# Bryan's singular-space form of the maximum-entropy spectrum

The maximum-entropy estimate of a spectrum on $M$ energies, obtained from imaginary-time data, is fixed by as many numbers as the rank of the kernel matrix. The derivation below finds the stationarity condition, proves that it has one solution, and rewrites it in the singular space of the kernel. A Hubbard atom with three imaginary times then serves as a worked case.

## 1. Premises and conventions

Set $\hbar=1$, so that imaginary time $\tau$ has the unit of inverse energy. Let $\beta=1/(k_BT)$, let energies $\omega$ be measured from the chemical potential $\mu$, and let $H$ contain the term $-\mu N$. The Green function is taken with positive sign,

$$G(\tau)=\langle c(\tau)\,c^\dagger(0)\rangle=\frac1Z\,\mathrm{Tr}\left[e^{-(\beta-\tau)H}\,c\,e^{-\tau H}\,c^\dagger\right],\qquad 0<\tau<\beta .$$

**The kernel.** Insert eigenstates $H|n\rangle=E_n|n\rangle$:

$$G(\tau)=\frac1Z\sum_{n,l}e^{-\beta E_n}\,|\langle n|c|l\rangle|^2\,e^{-\tau(E_l-E_n)} .$$

Define the spectral function by

$$A(\omega)=\frac1Z\sum_{n,l}\left(e^{-\beta E_n}+e^{-\beta E_l}\right)|\langle n|c|l\rangle|^2\,\delta\big(\omega-(E_l-E_n)\big).$$

At $\omega=E_l-E_n$ the bracket equals $e^{-\beta E_n}(1+e^{-\beta\omega})$. Dividing by $1+e^{-\beta\omega}$ therefore recovers the weight $e^{-\beta E_n}$ found in $G$, and

$$G(\tau)=\int d\omega\,K(\tau,\omega)\,A(\omega),\qquad K(\tau,\omega)=\frac{e^{-\tau\omega}}{1+e^{-\beta\omega}} .$$

**The discrete model.** The spectrum is represented by weights $A_j$ at grid energies $\omega_j$, $j=1,\dots,M$. The data are $G_i$ at times $\tau_i$, $i=1,\dots,N$. With $K_{ij}=K(\tau_i,\omega_j)$, the model predicts the data vector $KA$.

The further premises are:

1. The covariance matrix $C$ of the data is symmetric and positive definite.
2. The default model has $m_j>0$ for every $j$.
3. The regularisation parameter $\alpha>0$ is fixed.
4. The kernel matrix $K$ has rank $r\ge1$.

The misfit and the entropy are

$$\chi^2=(KA-G)^TC^{-1}(KA-G),\qquad S=\sum_j\left[A_j-m_j-A_j\ln\frac{A_j}{m_j}\right],$$

with $0\ln0=0$. The maximum-entropy spectrum maximises

$$Q(A)=\alpha S-\tfrac12\chi^2\qquad\text{over } A_j\ge0 .$$

## 2. The stationarity condition

Take $A_j>0$ and differentiate one entropy term:

$$\frac{\partial S}{\partial A_j}=1-\ln\frac{A_j}{m_j}-A_j\cdot\frac1{A_j}=-\ln\frac{A_j}{m_j}.$$

For the misfit, write $d=KA-G$, so that $\partial d_i/\partial A_j=K_{ij}$. Because $C^{-1}$ is symmetric, the two factors $d$ in $d^TC^{-1}d$ contribute equally:

$$\frac{\partial}{\partial A_j}\,\tfrac12\chi^2=\sum_{i,k}K_{ij}\,(C^{-1})_{ik}\,d_k=\left(K^TC^{-1}d\right)_j .$$

Setting the gradient of $Q$ to zero gives

$$\boxed{\;\alpha\ln\frac Am=-K^TC^{-1}(KA-G)\;}\tag{1}$$

where the logarithm and the quotient act on each component. These are $M$ nonlinear equations for $M$ weights.

## 3. One solution, and a positive one

**A maximum exists.** Each entropy term is concave in $A_j$, has its maximum value zero at $A_j=m_j$, and tends to $-\infty$ as $A_j\to\infty$. Since $\chi^2\ge0$, we have $Q\le\alpha S$, so $Q\to-\infty$ when any weight grows without bound. The search can thus be confined to a closed and bounded part of the region $A_j\ge0$. A continuous function attains its maximum there.

**The maximum has no zero weight.** Suppose $A_j=0$ at the maximum. Raise this weight to a small $\varepsilon>0$ and hold the others fixed. The entropy part changes by

$$\alpha\left[\varepsilon-\varepsilon\ln\frac{\varepsilon}{m_j}\right].$$

Divided by $\varepsilon$, this grows without bound as $\varepsilon\to0$. The misfit is a quadratic polynomial in $\varepsilon$, so its change divided by $\varepsilon$ stays bounded. Hence $Q$ rises for small enough $\varepsilon$, which contradicts the assumption. The maximum lies at $A_j>0$ for every $j$, where $Q$ is differentiable, and equation (1) holds there.

**There is no second solution.** Differentiating the gradient once more gives the Hessian

$$\nabla^2Q=-\alpha\,\mathrm{diag}(1/A)-K^TC^{-1}K .$$

For any vector $x\ne0$,

$$x^T(\nabla^2Q)\,x=-\alpha\sum_j\frac{x_j^2}{A_j}-(Kx)^TC^{-1}(Kx)<0 ,$$

because the first term is negative and the second is not positive. So $Q$ is strictly concave on the convex set $A_j>0$. Along the straight segment between two distinct stationary points, the slope of $Q$ would have to decrease strictly and yet vanish at both ends. This is impossible, so equation (1) has one solution, and it is the global maximum.

The entropy is needed for this step. When $M>r$, there are vectors $x\neq0$ with $Kx=0$, and along them the curvature of $\chi^2$ vanishes. The term $\alpha\,\mathrm{diag}(1/A)$ supplies the missing curvature.

## 4. Passing to the singular space

Write the singular value decomposition in its thin form,

$$K=P\,s\,V^T,\qquad P^TP=V^TV=1_r .$$

Here $P$ is $N\times r$, $V$ is $M\times r$, and $s$ is diagonal with $r$ positive singular values. The letter $P$ replaces the usual $U$, which is reserved for the Hubbard repulsion. Transposition gives $K^T=V\,s\,P^T$.

**From the spectrum to $u$.** Put this form of $K^T$ into equation (1):

$$\ln\frac Am=V\left[-\frac1\alpha\,s\,P^TC^{-1}(KA-G)\right].$$

The bracket is a vector with $r$ components. Call it $u$. Then

$$\boxed{\;A_j=m_j\exp\left[(Vu)_j\right]\;}\tag{2}$$

and the definition of $u$ reads

$$\boxed{\;\alpha u=-s\,P^TC^{-1}\big(KA(u)-G\big)\;}\tag{3}$$

This is a closed system of $r$ equations for $r$ unknowns, since $A(u)$ is given by equation (2).

**From $u$ back to the spectrum.** Let $u$ solve equation (3), with $A$ formed by equation (2). Multiply equation (3) from the left by $V$:

$$\alpha Vu=-V\,s\,P^TC^{-1}(KA-G)=-K^TC^{-1}(KA-G).$$

By equation (2), the left side is $\alpha\ln(A/m)$. This is equation (1), so no spurious solution has entered.

**Uniqueness of $u$.** Section 3 gives one spectrum $A$. Equation (2) and $V^TV=1_r$ then give $u=V^T\ln(A/m)$, which is one vector. Equation (3) therefore has one solution.

The reduction from $M$ to $r$ unknowns involves no truncation of a series. It follows from the fact that the gradient of $\chi^2$ lies in the row space of $K$. The quantity confined to this space is $\ln(A/m)$. The exponential then makes $A$ positive for every real $u$, so no positivity constraint has to be imposed during the solution.

## 5. The Newton step in $r$ dimensions

To solve equation (3), define

$$f(u)=\alpha u+s\,P^TC^{-1}\big(KA(u)-G\big).$$

Equation (2) gives $\partial A_j/\partial u_k=A_jV_{jk}$. With $K=P\,s\,V^T$, the Jacobian is

$$J=\alpha 1_r+BT,\qquad B=s\,P^TC^{-1}P\,s,\qquad T=V^T\mathrm{diag}(A)\,V .$$

Both $B$ and $T$ are symmetric and positive definite, because $Ps$ and $V$ have full column rank while $C^{-1}$ and $\mathrm{diag}(A)$ are positive definite. The product $BT$ is similar to $B^{1/2}TB^{1/2}$:

$$B^{-1/2}(BT)B^{1/2}=B^{1/2}TB^{1/2}.$$

Its eigenvalues are therefore positive, and those of $J$ exceed $\alpha$. The linear system

$$J\,\delta u=-f(u),\qquad u\leftarrow u+\delta u \tag{4}$$

thus has one solution at every $u$. Invertibility alone does not prove that full steps converge from every start, so the end of an iteration is judged by inserting $u$ into equation (3).

## 6. The Hubbard atom and its data

The Hubbard atom is one orbital with repulsion $U$ between two electrons of opposite spin. At half filling, $\mu=U/2$ and

$$H=U\,n_\uparrow n_\downarrow-\tfrac U2\,(n_\uparrow+n_\downarrow).$$

The empty and the doubly occupied states have energy $0$, and the two singly occupied states have energy $-U/2$. Hence $Z=2(1+e^{\beta U/2})$.

For one spin direction, $c^\dagger$ connects the empty state to a singly occupied one, with $E_l-E_n=-U/2$. It also connects the other singly occupied state to the doubly occupied one, with $E_l-E_n=+U/2$. Both transitions have the squared matrix element 1 and the spectral weight $(1+e^{\beta U/2})/Z=1/2$. The spectrum consists of two lines at $\pm U/2$, and the trace gives

$$G(\tau)=\frac{e^{\tau U/2}+e^{(\beta-\tau)U/2}}{2\,(1+e^{\beta U/2})}=\frac{\cosh\left[\frac U2\left(\frac\beta2-\tau\right)\right]}{2\cosh(\beta U/4)} .$$

The last form follows by taking the factor $e^{\beta U/4}$ out of numerator and denominator.

**Inputs.** The repulsion is $U=$ 4 eV. All other parameters are assumed for this model:

- The thermal energy is $k_BT=$ 0.5 eV.
- The grid has $M=$ 41 energies with spacing $\Delta\omega=$ 0.25 eV, placed symmetrically about zero.
- The default model is flat, $m_j=1/M$.
- The errors are independent, $C=\sigma^21$, with $\sigma=$ 0.005.
- The regularisation parameter is $\alpha=$ 1.

The three times are $\tau=\beta/4,\ \beta/2,\ 3\beta/4$. The formula for $G(\tau)$ supplies the data values without added noise, and $\sigma$ sets their weight in $\chi^2$.

## 7. The singular value decomposition by symmetry

The kernel obeys $K(\beta-\tau,\omega)=K(\tau,-\omega)$. On the symmetric grid, reversing the order of the energies therefore exchanges the first and third rows of $K$ and leaves the second row's set of values in place. With $k_{il}=(KK^T)_{il}$, this means $k_{33}=k_{11}$ and $k_{23}=k_{12}$.

The vector $p_2=(1,0,-1)^T/\sqrt2$ is then an eigenvector of $KK^T$, with eigenvalue

$$s_2^2=k_{11}-k_{13}.$$

In the orthonormal basis $(1,0,1)^T/\sqrt2$ and $(0,1,0)^T$, the remaining block is

$$\begin{pmatrix}e&f\\f&g\end{pmatrix},\qquad e=k_{11}+k_{13},\quad f=\sqrt2\,k_{12},\quad g=k_{22}.$$

Its eigenvalues are

$$s_{1,3}^2=\frac{e+g}2\pm\sqrt{\frac{(e-g)^2}4+f^2}\,,$$

with the plus sign for $s_1$. The eigenvectors follow from the angle $\theta=\frac12\arctan\frac{2f}{e-g}$:

$$p_1=\begin{pmatrix}\cos\theta/\sqrt2\\ \sin\theta\\ \cos\theta/\sqrt2\end{pmatrix},\qquad p_3=\begin{pmatrix}-\sin\theta/\sqrt2\\ \cos\theta\\ -\sin\theta/\sqrt2\end{pmatrix}.$$

This branch of the arctangent requires $e>g$. The condition holds because $K_{1j}+K_{3j}=2\cosh(\beta\omega_j/4)\,K_{2j}$, which gives

$$e=\tfrac12\sum_j(K_{1j}+K_{3j})^2=2\sum_j\cosh^2(\beta\omega_j/4)\,K_{2j}^2\ge2g>g .$$

The matrix $P$ has the columns $p_1,p_2,p_3$, and $V=K^TPs^{-1}$. The singular values are

- $s_1=$ 2.658,
- $s_2=$ 1.057,
- $s_3=$ 0.2307.

All three are positive, so $r=3$, and 41 unknown weights are replaced by three components of $u$.

**One component vanishes.** The default model, the covariance and the data are unchanged by the reversal $\omega\to-\omega$, $\tau\to\beta-\tau$. The reversed solution thus has the same value of $Q$. Since the maximum is unique, $A$ is even in $\omega$, and so is $\ln(A/m)$. The second column of $V$ is $K^Tp_2/s_2$, which is odd. Its scalar product with $\ln(A/m)$ is zero, hence $u_2=0$.

## 8. The numerical solution

For $C=\sigma^21$ the matrix $B$ is $s^2/\sigma^2$. Start from $u=0$, which means $A=m$, and apply the full step of equation (4) seven times:

| Steps taken | $u_1$ | $u_3$ |
|---|---|---|
| 1 | −0.092611 | −3.2878 |
| 2 | −0.71882 | −2.9983 |
| 3 | −0.76535 | −2.9877 |
| 7 | −0.76559 | −2.9877 |

After the seventh step, the two sides of equation (3) agree to within one part in a million for both components. The fit to the data is:

| $\tau$ | $G$ | $KA$ |
|---|---|---|
| $\beta/4$ | 0.20508 | 0.20496 |
| $\beta/2$ | 0.13290 | 0.13318 |
| $3\beta/4$ | 0.20508 | 0.20496 |

The misfit is $\chi^2=$ 0.00420. Equation (2) gives the spectrum, which is listed here for $\omega\ge0$ and is even in $\omega$:

| $\omega$ (eV) | $A_j/m_j$ | $A_j/\Delta\omega$ (1/eV) |
|---|---|---|
| 0 | 0.396 | 0.0386 |
| 1 | 0.806 | 0.0786 |
| 2 | 1.53 | 0.149 |
| 3 | 1.70 | 0.166 |
| 4 | 1.55 | 0.151 |
| 5 | 1.36 | 0.133 |

**Position of the maxima.** Define $\lambda=Ps^{-1}u$. Then $K^T\lambda=VsP^TPs^{-1}u=Vu$, so $\ln(A/m)$ is a combination of the three kernel rows. With $u_2=0$ the first and third coefficients are equal, $\lambda_3=\lambda_1$. Continued between the grid points, the logarithm is

$$\ln\frac{A}{m}=\frac{2\lambda_1\cosh(\beta\omega/4)+\lambda_2}{2\cosh(\beta\omega/2)} .$$

Put $z=\cosh(\beta\omega/4)$, so that $\cosh(\beta\omega/2)=2z^2-1$, and let $\rho=\lambda_2/(2\lambda_1)$. The derivative with respect to $z$ vanishes when

$$(2z^2-1)-4z(z+\rho)=0\quad\Longrightarrow\quad z^2+2\rho z+\tfrac12=0 .$$

The larger root is $z_+=-\rho+\sqrt{\rho^2-\tfrac12}$. Here $\lambda_1=$ 4.65 and $\rho=$ −1.20, which give $z_+=$ 2.17. The product of the roots is $1/2$, so the other root lies below 1 and belongs to no real $\omega$. For $\lambda_1>0$ the derivative is positive between the roots and negative above $z_+$. The spectrum therefore has a minimum at $\omega=0$ and maxima at

$$\omega=\pm4k_BT\,\mathrm{arcosh}\,z_+ ,$$

which is ± 2.82 eV. The two lines of the atom lie at ± 2 eV.

Two broad maxima, separated by a minimum at $\omega=0$, lie farther out than the atomic lines at $\pm U/2$, which are marked by vertical lines. The curve shows $A/\Delta\omega$, continued between the grid points, and the horizontal line shows the flat default model. The parameters are fixed at $U=$ 4 eV, $k_BT=$ 0.5 eV, $M=$ 41, $\Delta\omega=$ 0.25 eV, $\sigma=$ 0.005 and $\alpha=$ 1.

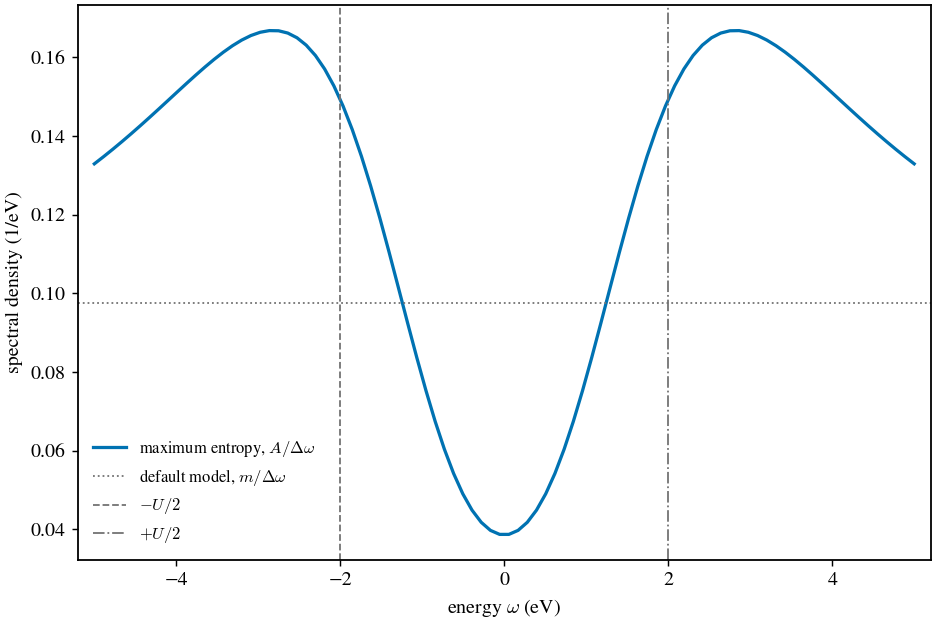

**Why the two lines are not returned.** Both line energies are grid points, so the spectrum with weight $1/2$ at each of them belongs to the model and has $\chi^2=0$. Its entropy is $S=-\ln(M/2)$, and therefore

$$Q_{\text{lines}}=-\alpha\ln\frac M2 ,$$

which is −3.02. The solution found above has $Q=$ −0.126, which is larger. With three data values and this $\alpha$, the gain in entropy outweighs the misfit.

The total weight $\sum_jA_j$ is 1.30, whereas the two lines sum to 1. No premise of the fit imposes the sum rule.

**Result.** For the Hubbard atom at $U=$ 4 eV with the stated model parameters, the maximum-entropy spectrum on 41 energies is $A_j=m_j\exp[(Vu)_j]$ with $u=$ ( −0.7656, 0, −2.988 ).